## Appendix: Response of phase locking in a two-element photonic-crystal VCSEL array

### Model and stability limits

Two identical defect cavities are coupled evanescently. Fields vary as $e^{-i\omega t}$, and $s=t/\tau_p$ is time in photon lifetimes. With carrier lifetime $\tau$, $T=\tau/\tau_p$, linewidth enhancement factor $\alpha>0$ and real coupling $\eta=\kappa\tau_p>0$,

$$\frac{dE_1}{ds}=(1-i\alpha)Z_1E_1+i\eta E_2,\qquad T\frac{dZ_1}{ds}=p-Z_1-(1+2Z_1)|E_1|^2,$$

and likewise with 1 and 2 exchanged. Here $2Z_j$ is the fractional excess of gain over loss, and $p>0$ is the pump above threshold.

The equal-amplitude locked states have $Z_j=0$, $|E_j|^2=p$ and phase difference $\theta=0$ (in-phase, $\sigma=1$) or $\theta=\pi$ (antiphase, $\sigma=-1$). Let $u$, $\varphi$ and $z$ be small differences, laser 2 minus laser 1, in relative amplitude, phase (measured from $\theta$) and $Z$. With $K=2\sigma\eta$, $g=(1+2p)/T$ and $w=2p/T$,

$$u'=z+K\varphi,\qquad \varphi'=-\alpha z-Ku,\qquad z'=-gz-wu.$$

The growth rates $\lambda$ obey

$$\lambda^3+g\lambda^2+(K^2+w)\lambda+gK^2-\alpha wK=0.$$

The Routh–Hurwitz criterion requires $K(gK-\alpha w)>0$ and $g+\alpha K>0$. The common amplitude and gain deviations obey $\lambda^2+g\lambda+w=0$ and decay; a common phase shift is neutral. Dividing the limits on $\eta$ by $\tau_p$ gives

$$\text{in-phase stable: }\kappa>\kappa_I=\frac{\alpha p}{(1+2p)\tau_p},\qquad \text{antiphase stable: }\kappa<\kappa_A=\frac{1+2p}{2\alpha\tau}.$$

### Question

A model array has the assumed values $\alpha=3$, $p=0.5$, $\tau=2$ ns, $\tau_p=2$ ps and $\kappa=0.2$ ns$^{-1}$. Neither equal-amplitude locked state is stable. Which of these single changes stabilises one, with all other listed parameters held fixed?

- (a) $p$ is doubled.
- (b) $\tau$ is halved.
- (c) $\alpha$ is halved.
- (d) $\tau_p$ is halved.

### Reasoning

Antiphase locking requires the carrier damping rate $(1+2p)/\tau$ to exceed $2\alpha\kappa$.

- (a) More pump strengthens the damping, so $\kappa_A$ rises, but by less than a factor of 2 because of the 1 in $1+2p$. Since $p/(1+2p)$ increases with $p$, $\kappa_I$ rises too.
- (b) A shorter carrier lifetime doubles the damping and hence $\kappa_A$. It leaves $\kappa_I$ unchanged.
- (c) A smaller $\alpha$ halves $2\alpha\kappa$. Thus $\kappa_A$ doubles and $\kappa_I$ halves.
- (d) The photon lifetime cancels from $\kappa_A$: $\eta$ and its antiphase limit both halve. The antiphase state gains nothing, while $\kappa_I$ doubles.

### Calculation

| Case | $\kappa_A$ (ns$^{-1}$) | $\kappa_I$ (ns$^{-1}$) | Antiphase | In-phase |
|---|---:|---:|---|---|
| Initial | 0.167 | 375 | unstable | unstable |
| (a) $p\to2p$ | 0.250 | 500 | stable | unstable |
| (b) $\tau\to\tau/2$ | 0.333 | 375 | stable | unstable |
| (c) $\alpha\to\alpha/2$ | 0.333 | 188 | stable | unstable |
| (d) $\tau_p\to\tau_p/2$ | 0.167 | 750 | unstable | unstable |

Doubling the pump multiplies $\kappa_A$ by 1.50 and $\kappa_I$ by 1.33. Changes (a), (b) and (c) each carry $\kappa_A$ past the fixed $\kappa$ and stabilise the antiphase state; (d) does not. None of the four stabilises the in-phase state, because $\kappa$ stays below $\kappa_I$ in every row.

How does each change move the array relative to the antiphase limit? The plot shows $\kappa_A$ against pump for the initial $\alpha=3$ and $\tau=2$ ns, and with either one halved; antiphase locking is stable where the curve lies above the fixed $\kappa=0.2$ ns$^{-1}$. Doubling the pump follows the lower curve past its crossing at $p=0.70$, halving $\tau$ or $\alpha$ jumps to the upper curve at the initial pump, and halving $\tau_p$ leaves the array where it was.

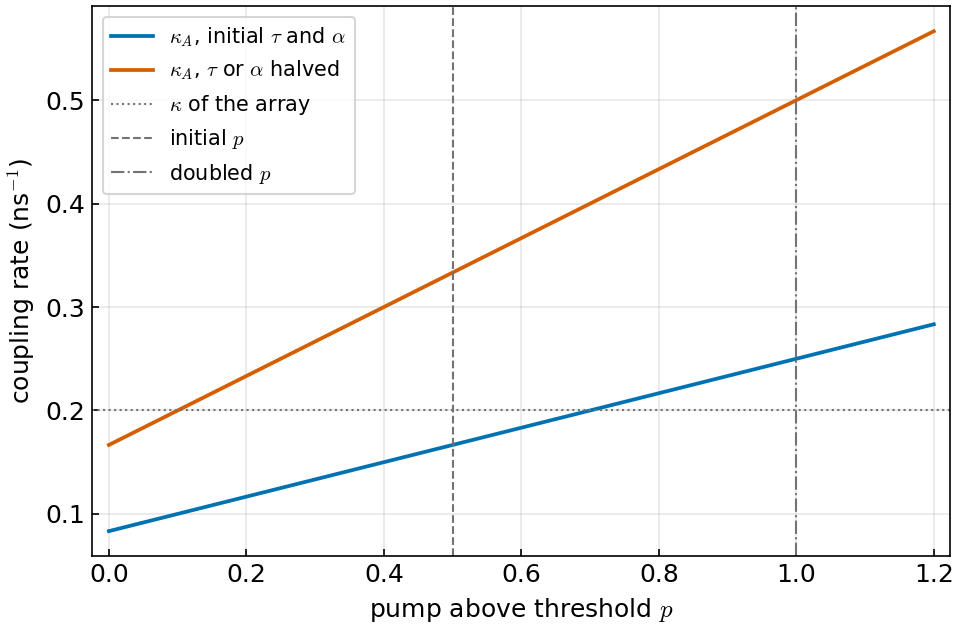

